# Appendix: The Leggett equation for the spin current

## A.1 Conventions and statement

Consider a neutral, isotropic, normal Fermi liquid of spin-1/2 particles, at rest, with uniform density $n$ and temperature $T$. The Fermi momentum is $p_F$, the effective mass $m^*$, the Fermi velocity $v_F=p_F/m^*$, and $\varepsilon_F=p_Fv_F/2$. The density of states of both spins together is $N_0=3m^*n/p_F^2$.

Bold symbols are vectors in spin space, with Greek component indices. The indices $i,j$ refer to ordinary space, and repeated indices are summed. With $\boldsymbol\sigma$ the Pauli matrices, $\mathbf M$ is the density of $\boldsymbol\sigma$, so that $M=|\mathbf M|=n_\uparrow-n_\downarrow$, and $\mathbf J_i$ is its current along $i$. A uniform static field gives the Zeeman energy $-\tfrac12\hbar\boldsymbol\omega_L\cdot\boldsymbol\sigma$.

The spin-dependent part of the Landau interaction is $N_0^{-1}F^a(\hat p\cdot\hat p')\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$, with the Legendre expansion $F^a=\sum_lF_l^aP_l$. The combinations

$$A_l=1+\frac{F_l^a}{2l+1}$$

are taken to be positive. *Steady state* means that the current follows the Larmor precession and has no further time dependence: $\partial_t\mathbf J_i=\mathbf J_i\times\boldsymbol\omega_L$.

The result to be derived is

$$\mathbf J_i=-\frac{D_0}{1+\mu^2M^2}\left[\partial_i\mathbf M+\mu\,\mathbf M\times\partial_i\mathbf M+\mu^2\,\mathbf M\,(\mathbf M\cdot\partial_i\mathbf M)\right],\tag{A1}$$

where

$$D_0=\tfrac13v_F^2(1+F_0^a)\tau_D,\qquad \mu=-\frac{2A_0\lambda\tau_D}{\hbar N_0},\qquad \lambda=\frac1{1+F_0^a}-\frac1{1+F_1^a/3}.\tag{A2}$$

The spin-diffusion time $\tau_D$ is defined in each route below. At the equilibrium polarisation,

$$\mathbf M_{\rm eq}=\frac{N_0\hbar\boldsymbol\omega_L}{2A_0},\qquad \mu\mathbf M_{\rm eq}=-\lambda\tau_D\boldsymbol\omega_L,\tag{A3}$$

so that $|\mu M_{\rm eq}|=|\lambda|\omega_L\tau_D$.

## A.2 First route: moments of the kinetic equation

### The equation on the Fermi surface

Write the quasiparticle distribution and energy as spin matrices, $\hat n_p=f_p+\mathbf s_p\cdot\boldsymbol\sigma$ and $\hat\varepsilon_p=\varepsilon_p+\mathbf h_p\cdot\boldsymbol\sigma$. For variations slow on the scale $\hbar/p_F$ they obey the Landau–Silin equation

$$\partial_t\hat n+\tfrac12\{\partial_{p_i}\hat\varepsilon,\partial_i\hat n\}-\tfrac12\{\partial_i\hat\varepsilon,\partial_{p_i}\hat n\}+\frac i\hbar[\hat\varepsilon,\hat n]=\hat I,\tag{A4}$$

where braces denote anticommutators and $\hat I$ is the collision integral. Linearise the two anticommutators about the unpolarised Fermi function $f_0(\varepsilon)$. Keep the commutator in full, since $|\mathbf h|\tau_D/\hbar$ is not assumed small. With $[\mathbf h\cdot\boldsymbol\sigma,\mathbf s\cdot\boldsymbol\sigma]=2i(\mathbf h\times\mathbf s)\cdot\boldsymbol\sigma$, the coefficient of $\boldsymbol\sigma$ in (A4) is

$$\partial_t\mathbf s+v_i\,\partial_i(\mathbf s-f_0'\mathbf h)-\frac2\hbar\,\mathbf h\times\mathbf s=\mathbf I,$$

with $v_i=\partial\varepsilon_p/\partial p_i$ and $f_0'=df_0/d\varepsilon$.

In the degenerate liquid put $\mathbf s_p=-f_0'\,\boldsymbol\nu(\hat p)$, and denote the average over directions by $\langle\dots\rangle$. Then

$$\mathbf M=N_0\langle\boldsymbol\nu\rangle,\qquad \mathbf h(\hat p)=-\tfrac12\hbar\boldsymbol\omega_L+\big\langle F^a(\hat p\cdot\hat p')\,\boldsymbol\nu(\hat p')\big\rangle_{\hat p'}.\tag{A5}$$

The sum $\bar{\boldsymbol\nu}=\boldsymbol\nu+\mathbf h$ measures the departure from a Fermi function of the local quasiparticle energies. Collisions conserve spin and are taken to relax the anisotropic part of $\bar{\boldsymbol\nu}$ in a time $\tau_D$:

$$\partial_t\boldsymbol\nu+v_F\hat p_i\,\partial_i\bar{\boldsymbol\nu}-\frac2\hbar\,\mathbf h\times\boldsymbol\nu=-\frac{\bar{\boldsymbol\nu}-\langle\bar{\boldsymbol\nu}\rangle}{\tau_D}.\tag{A6}$$

In full equilibrium $\bar{\boldsymbol\nu}=0$. Equation (A5) then gives $A_0\boldsymbol\nu=\hbar\boldsymbol\omega_L/2$, which is the first part of (A3).

### Zeroth moment

Average (A6) over directions. The interaction contributes the double average of $F^a(\hat p\cdot\hat p')\,\boldsymbol\nu(\hat p')\times\boldsymbol\nu(\hat p)$. This vanishes, because $F^a$ is symmetric and the cross product antisymmetric under exchange of the two directions. Hence

$$\partial_t\mathbf M+\partial_i\mathbf J_i=\mathbf M\times\boldsymbol\omega_L,\qquad \mathbf J_i=N_0v_F\langle\hat p_i\bar{\boldsymbol\nu}\rangle.\tag{A7}$$

### First moment

Let $\mathbf M$ vary over a length $L\gg v_F\tau_D$, and expand $\boldsymbol\nu=\boldsymbol\nu_0+\hat p_i\boldsymbol\nu_i+\dots$ in spherical harmonics. Once initial transients have decayed, $\boldsymbol\nu_i$ is of first order in gradients. The harmonics $l\ge2$ are driven by gradients of the $\boldsymbol\nu_i$, so they begin at second order. They enter the equation for $\boldsymbol\nu_i$ at third order and are dropped.

Using $\langle\hat p_i\hat p_j\rangle=\delta_{ij}/3$ in (A5) and (A7) gives

$$\mathbf h=-\tfrac12\hbar\boldsymbol\omega_L+F_0^a\boldsymbol\nu_0+\tfrac13F_1^a\,\hat p_i\boldsymbol\nu_i,\qquad \mathbf M=N_0\boldsymbol\nu_0,\qquad \mathbf J_i=\tfrac13N_0v_FA_1\boldsymbol\nu_i.$$

The coefficient of $\hat p_i$ in $\mathbf h\times\boldsymbol\nu$ is

$$-\tfrac12\hbar\,\boldsymbol\omega_L\times\boldsymbol\nu_i+F_0^a\,\boldsymbol\nu_0\times\boldsymbol\nu_i+\tfrac13F_1^a\,\boldsymbol\nu_i\times\boldsymbol\nu_0 ,$$

and the last two terms combine to $(A_0-A_1)\,\boldsymbol\nu_0\times\boldsymbol\nu_i$. The $l=1$ part of (A6) is therefore

$$\partial_t\boldsymbol\nu_i+v_FA_0\,\partial_i\boldsymbol\nu_0=\boldsymbol\nu_i\times\boldsymbol\omega_L+\frac2\hbar(A_0-A_1)\,\boldsymbol\nu_0\times\boldsymbol\nu_i-\frac{A_1}{\tau_D}\boldsymbol\nu_i .$$

Multiplication by $N_0v_FA_1/3$ yields

$$\partial_t\mathbf J_i+\tfrac13v_F^2A_0A_1\,\partial_i\mathbf M=\mathbf J_i\times\boldsymbol\omega_L+\frac{2(A_0-A_1)}{\hbar N_0}\,\mathbf M\times\mathbf J_i-\frac{A_1}{\tau_D}\mathbf J_i.\tag{A8}$$

### Steady state

In the frame that follows the Larmor precession, (A7) makes the rate of change of $\mathbf M$ second order in gradients. After a transient that decays in the time $\tau_D/A_1$, the rate of change of $\mathbf J_i$ in that frame is thus of third order. The steady-state condition therefore holds at the order kept.

Multiply (A8) by $\tau_D/A_1$ and use $(A_0-A_1)/A_1=-A_0\lambda$. With the coefficients (A2),

$$\mathbf J_i-\mu\,\mathbf M\times\mathbf J_i=-D_0\,\partial_i\mathbf M.\tag{A9}$$

Abbreviate $\mathbf b=\mu\mathbf M$ and $\mathbf d_i=-D_0\partial_i\mathbf M$. The scalar product of (A9) with $\mathbf b$ gives $\mathbf b\cdot\mathbf J_i=\mathbf b\cdot\mathbf d_i$. The vector product gives

$$\mathbf b\times\mathbf J_i-\mathbf b\,(\mathbf b\cdot\mathbf J_i)+b^2\mathbf J_i=\mathbf b\times\mathbf d_i .$$

Substituting $\mathbf b\times\mathbf J_i=\mathbf J_i-\mathbf d_i$ from (A9) leaves

$$(1+b^2)\,\mathbf J_i=\mathbf d_i+\mathbf b\times\mathbf d_i+\mathbf b\,(\mathbf b\cdot\mathbf d_i),$$

which is (A1).

## A.3 Second route: commutator algebra and an energy functional

This route uses no kinetic equation. It describes the liquid by two fields: $\mathbf M$, and the density $\mathbf K_i$ of the spin-weighted quasiparticle momentum $p_i\boldsymbol\sigma$. Their motion follows from their energy and their commutators.

### Energy

Take two Fermi spheres of opposite spin, with densities $n_\pm=(n\pm M)/2$, displaced in momentum by $\pm k_i$. Then $K_i=nk_i$. To second order, transferring $M/2$ particles per unit volume between the spheres costs the energy density $M^2/2N_0$, and displacing the spheres costs $nk_ik_i/2m^*$. The Landau interaction adds $(F_0^aM^2+F_1^aK_iK_i/p_F^2)/2N_0$.

Invariance under separate rotations of space and spin extends this quadratic form to arbitrary spin directions. With $N_0p_F^2=3m^*n$ and the Zeeman term,

$$E=\int d^3r\left[\frac{A_0M^2}{2N_0}-\tfrac12\hbar\boldsymbol\omega_L\cdot\mathbf M+\frac{A_1\,\mathbf K_i\cdot\mathbf K_i}{2m^*n}\right].\tag{A10}$$

The conjugate fields are

$$\mathbf u=\frac{\delta E}{\delta\mathbf M}=\frac{A_0}{N_0}\mathbf M-\tfrac12\hbar\boldsymbol\omega_L,\qquad \mathbf w_i=\frac{\delta E}{\delta\mathbf K_i}=\frac{A_1}{nm^*}\mathbf K_i.\tag{A11}$$

The minimum of $E$, at $\mathbf u=\mathbf w_i=0$, reproduces $\mathbf M_{\rm eq}$ in (A3).

### Commutators

For smooth functions $\phi$ and $\chi$ of position, define $\pi_i[\chi]=\tfrac12\{\chi,p_i\}$. The weighted integrals $M^\alpha[\phi]=\int\phi M^\alpha d^3r$ and $K_i^\alpha[\chi]=\int\chi K_i^\alpha d^3r$ are sums over quasiparticles of the operators $\phi\,\sigma^\alpha$ and $\pi_i[\chi]\,\sigma^\alpha$, and they obey the same commutation rules as these. For orbital operators $X$ and $Y$,

$$[X\sigma^\alpha,Y\sigma^\beta]=i\epsilon^{\alpha\beta\gamma}\{X,Y\}\,\sigma^\gamma+\delta^{\alpha\beta}[X,Y].$$

With $p_i=-i\hbar\partial_i$, the orbital factors are

$$\{\phi,\pi_i[\chi]\}=2\pi_i[\phi\chi],\qquad [\phi,\pi_i[\chi]]=i\hbar\,\chi\,\partial_i\phi,$$

$$\{\pi_i[\phi],\pi_j[\chi]\}=p_i\,\phi\chi\,p_j+p_j\,\phi\chi\,p_i+\dots,$$

$$[\pi_i[\phi],\pi_j[\chi]]=-i\hbar\left(\pi_j[\phi\,\partial_i\chi]-\pi_i[\chi\,\partial_j\phi]\right).$$

The dots stand for terms with two derivatives of the weights, which are dropped in the gradient expansion. The last commutator is a weighted total momentum density, whose mean vanishes in a liquid at rest.

Let $(X,Y)$ denote the expectation value of $[X,Y]/i\hbar$. Then

$$\begin{aligned}(M^\alpha[\phi],M^\beta[\chi])&=\frac2\hbar\epsilon^{\alpha\beta\gamma}\int\phi\chi\,M^\gamma\,d^3r,\\ (M^\alpha[\phi],K_i^\beta[\chi])&=\int\left[\frac2\hbar\epsilon^{\alpha\beta\gamma}\phi\chi\,K_i^\gamma+\delta^{\alpha\beta}n\,\chi\,\partial_i\phi\right]d^3r,\\ (K_i^\alpha[\phi],K_j^\beta[\chi])&=\frac2\hbar\epsilon^{\alpha\beta\gamma}\int\phi\chi\,\Pi_{ij}^\gamma\,d^3r,\end{aligned}\tag{A12}$$

where $\boldsymbol\Pi_{ij}$ is the density of $p_ip_j\boldsymbol\sigma$. To close the algebra, evaluate it for the two Fermi spheres. Their radii $p_\pm$ are proportional to $n_\pm^{1/3}$, and their contribution is $\delta_{ij}(n_+p_+^2-n_-p_-^2)/5$. To first order in $\mathbf M$ and $\mathbf K_i$,

$$\boldsymbol\Pi_{ij}=\tfrac13p_F^2\,\delta_{ij}\,\mathbf M.\tag{A13}$$

### Equations of motion

Take the reversible motion to be generated by the first variation of $E$. For either field $X$ this means $\dot X=(X,H)$, with $H=M^\beta[u^\beta]+K_j^\beta[w_j^\beta]$. The first two lines of (A12) give, after an integration by parts,

$$\partial_t\mathbf M=\frac2\hbar\left(\mathbf u\times\mathbf M+\mathbf w_i\times\mathbf K_i\right)-\partial_i(n\mathbf w_i).$$

By (A11), $\mathbf w_i\times\mathbf K_i=0$ and $(2/\hbar)\,\mathbf u\times\mathbf M=\mathbf M\times\boldsymbol\omega_L$. This is therefore a continuity equation, and it identifies the current:

$$\mathbf J_i=n\mathbf w_i=\frac{A_1}{m^*}\mathbf K_i.\tag{A14}$$

Collisions conserve $\mathbf M$ but not $\mathbf K_i$. A local, linear friction that is isotropic in space and spin has the form $-\Gamma\mathbf w_i$. Define $\tau_D$ by $\Gamma=nm^*/\tau_D$. The last two lines of (A12), with (A13), then give

$$\partial_t\mathbf K_i=-n\,\partial_i\mathbf u+\frac2\hbar\left(\mathbf u\times\mathbf K_i+\tfrac13p_F^2\,\mathbf w_i\times\mathbf M\right)-\Gamma\mathbf w_i .$$

The reversible terms cancel in $\dot E$, leaving $\dot E=-\Gamma\int\mathbf w_i\cdot\mathbf w_i\,d^3r$, so dissipation requires $\tau_D>0$. Since $p_F^2\mathbf w_i/3=A_1\mathbf K_i/N_0$,

$$\partial_t\mathbf K_i=-\frac{nA_0}{N_0}\,\partial_i\mathbf M+\mathbf K_i\times\boldsymbol\omega_L+\frac{2(A_0-A_1)}{\hbar N_0}\,\mathbf M\times\mathbf K_i-\frac{m^*}{\tau_D}\mathbf J_i.\tag{A15}$$

### Steady state

In steady state the left side of (A15) cancels the Larmor term. Multiply the rest by $\tau_D/m^*$, and use (A14) and $n/(N_0m^*)=v_F^2/3$. The gradient term acquires the coefficient $-D_0$, and $\mathbf M\times\mathbf J_i$ the coefficient $2\tau_D(A_0-A_1)/(\hbar N_0A_1)=\mu$.

At a given point choose the spin axis $z$ along $\mathbf M$, and write $V^+=V^x+iV^y$ for any spin vector $\mathbf V$. The operation $\hat{\mathbf z}\times$ multiplies $V^+$ by $i$, so the balance separates into

$$J_i^z=-D_0(\partial_i\mathbf M)^z,\qquad J_i^+=-\frac{D_0}{1-i\mu M}\,(\partial_i\mathbf M)^+.\tag{A16}$$

Making the denominator real and returning to vectors gives

$$\mathbf J_i=-D_0\left[(\partial_i\mathbf M)_\parallel+\frac{(\partial_i\mathbf M)_\perp+\mu\,\mathbf M\times\partial_i\mathbf M}{1+\mu^2M^2}\right].$$

Inserting $(\partial_i\mathbf M)_\parallel=\mathbf M(\mathbf M\cdot\partial_i\mathbf M)/M^2$ and $(\partial_i\mathbf M)_\perp=\partial_i\mathbf M-(\partial_i\mathbf M)_\parallel$ gives (A1).

## A.4 What each route assumes

**Both routes** assume a normal Fermi liquid at rest in a uniform field, with interactions invariant under spin rotations. They take it to be degenerate and weakly polarised, $M/N_0\ll k_BT\ll\varepsilon_F$, and use the Landau parameters and relaxation time of the unpolarised state. They keep the leading order in gradients, for $L\gg v_F\tau_D$ and $L\gg\hbar/p_F$, at times long compared with $\tau_D/A_1$. Neither expands in $\mu M$, and both take $\tau_D$ as an input.

**The first route** assumes the kinetic equation (A4), with linearised drift terms and a displacement $\boldsymbol\nu$ independent of energy. It also assumes the relaxation-time form in (A6), acting on $\bar{\boldsymbol\nu}$. The reduction to two fields is then a consequence of the gradient expansion.

**The second route** assumes from the start that $\mathbf M$ and $\mathbf K_i$ specify the state. It further assumes the quadratic energy (A10), the closure (A13), motion generated by the first variation of that energy, and a linear isotropic friction. It needs no statement about the relaxation of higher harmonics.

The two definitions of $\tau_D$ agree. In the first route $\mathbf K_i=N_0p_F\langle\hat p_i\boldsymbol\nu\rangle$, and the collision term of (A6) changes it at the rate $-m^*\mathbf J_i/\tau_D$, which is the friction in (A15).

## A.5 The premises in a model of spin-polarised deuterium

Model spin-polarised atomic deuterium as a gas of fermions of mass $m$ = 2 amu. Assume that they occupy two internal states, which act as the spin 1/2, and have a contact interaction of strength $g=4\pi\hbar^2a_s/m$, with scattering length $a_s$. To first order in $g$ the interaction energy density is $gn_\uparrow n_\downarrow=g(n^2-M^2)/4$. With $k_F=p_F/\hbar$, comparison with (A10) fixes the parameters of the model:

$$m^*=m,\qquad F_1^a=0,\qquad F_0^a=-\tfrac12N_0g=-\frac{2k_Fa_s}{\pi},\qquad \mu=-\frac{g\tau_D}{\hbar}.$$

For a small transverse disturbance $M^+\propto e^{i(qx-\omega t)}$ about equilibrium, (A7) and (A16) give

$$\omega-\omega_L=D_0q^2\,\frac{\mu M-i}{1+\mu^2M^2}.\tag{A17}$$

Assume $n$ = 10¹⁸ cm⁻³, $T$ = 0.001 K, $a_s$ = −0.2 nm, $\tau_D$ = 5 × 10⁻⁶ s, an equilibrium polarisation $M/n$ = 0.01 and a wavelength $2\pi/q$ = 1 cm. The model then has $F_0^a$ = 0.0394, $\lambda$ = −0.0379, $\omega_L$ = 2.11 × 10⁷ s⁻¹, $D_0$ = 1.67 cm²/s and $\mu M$ = 3.99. By (A17) the disturbance is shifted in angular frequency by 15.6 s⁻¹ and decays at the rate 3.90 s⁻¹.

The expansion parameters are $k_F|a_s|$ = 0.062, $k_BT/\varepsilon_F$ = 0.086, $M/(N_0k_BT)$ = 0.077 and $qv_F\tau_D$ = 0.031. Each is below one tenth while $|\mu M|$ exceeds one. Within the premises of both routes, the term $\mu\,\mathbf M\times\partial_i\mathbf M$ thus carries more of the model's transverse current than the term $\partial_i\mathbf M$.

The decay rate peaks where it crosses the frequency shift, at $\mu M=1$ or $\tau_D$ = 1.25 × 10⁻⁶ s, when both are plotted from (A17) against $\tau_D$ with $n$, $a_s$, $M/n$ and $q$ held at the values above. For much shorter $\tau_D$ it follows the rate $D_0q^2$ of ordinary diffusion. For much longer $\tau_D$ it falls as $1/\tau_D$, while the shift levels off toward $D_0q^2/(\mu M)$ = 16.5 s⁻¹, which is independent of $\tau_D$.

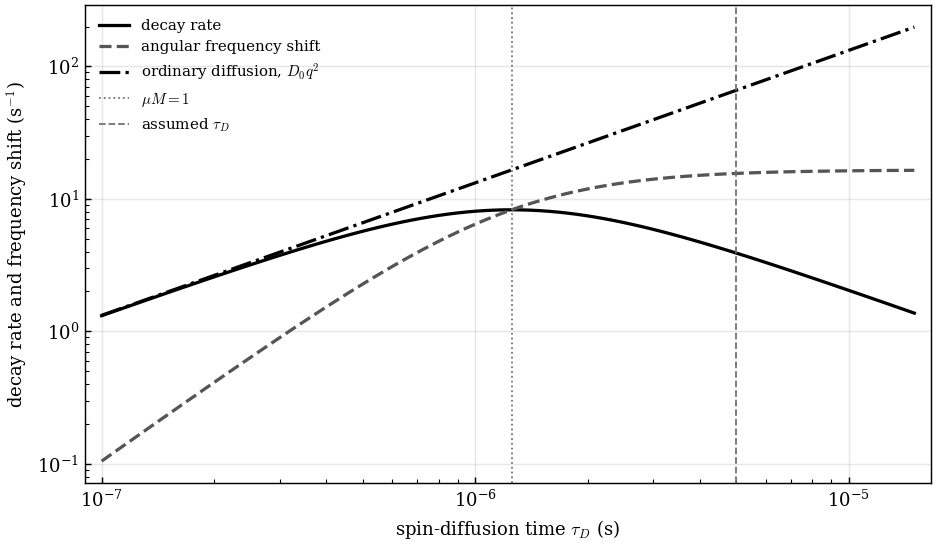

